A pseudopotential can be built backwards: choose a smooth wavefunction, then ask which potential produces it. Here hydrogen's exact 1s radial function $\phi$ ($r$ times the wavefunction) is kept beyond $r_c=1$ bohr and replaced inside, without rescaling. Each numbered curve adds a matching condition. In atomic units, $V=-\tfrac12+\phi''/(2\phi)$.

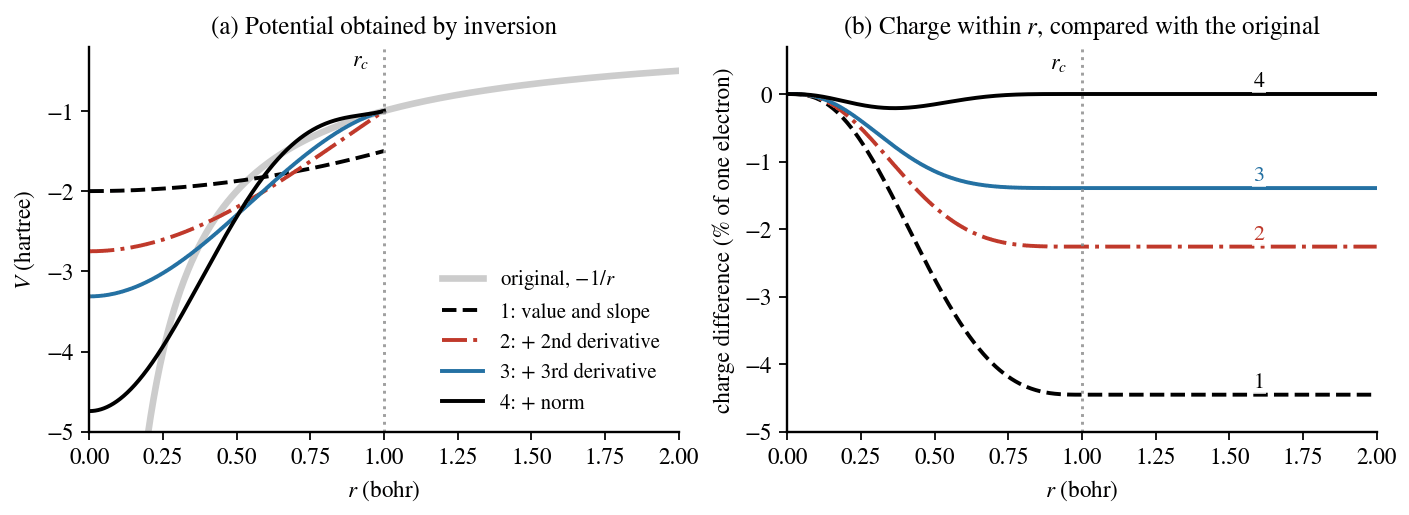

**Exercise**

1. For curve 1, by what factor does $\phi''$ change on crossing $r_c$ outwards?
2. Which curve first joins the original without a step? Which first joins without a kink?
3. For the kink-free curve, how much does the electron's electric field change at $r=2$ bohr?
4. Where has curve 4 moved charge, and how much?

**Solution**

1. $\phi''/\phi=2(V+\tfrac12)$. Inside, $V=-1.5$ gives $-2$; outside, $V=-1$ gives $-1$. Since $\phi$ is continuous, $\phi''$ halves.
2. Curve 2 closes the step but arrives too steeply. Curve 3 also matches the slope.
3. Curve 3 levels off at $-1.4\%$. A spherical charge acts from its centre, so the field weakens by $0.014/2^2=0.0035$ atomic units. A smooth join doesn't guarantee the right charge.
4. The slope in (b) is the difference in radial density. Curve 4 falls until about 0.35 bohr, then recovers by $r_c$: about 0.2% of an electron has moved outwards across that radius. The field beyond $r_c$ is restored.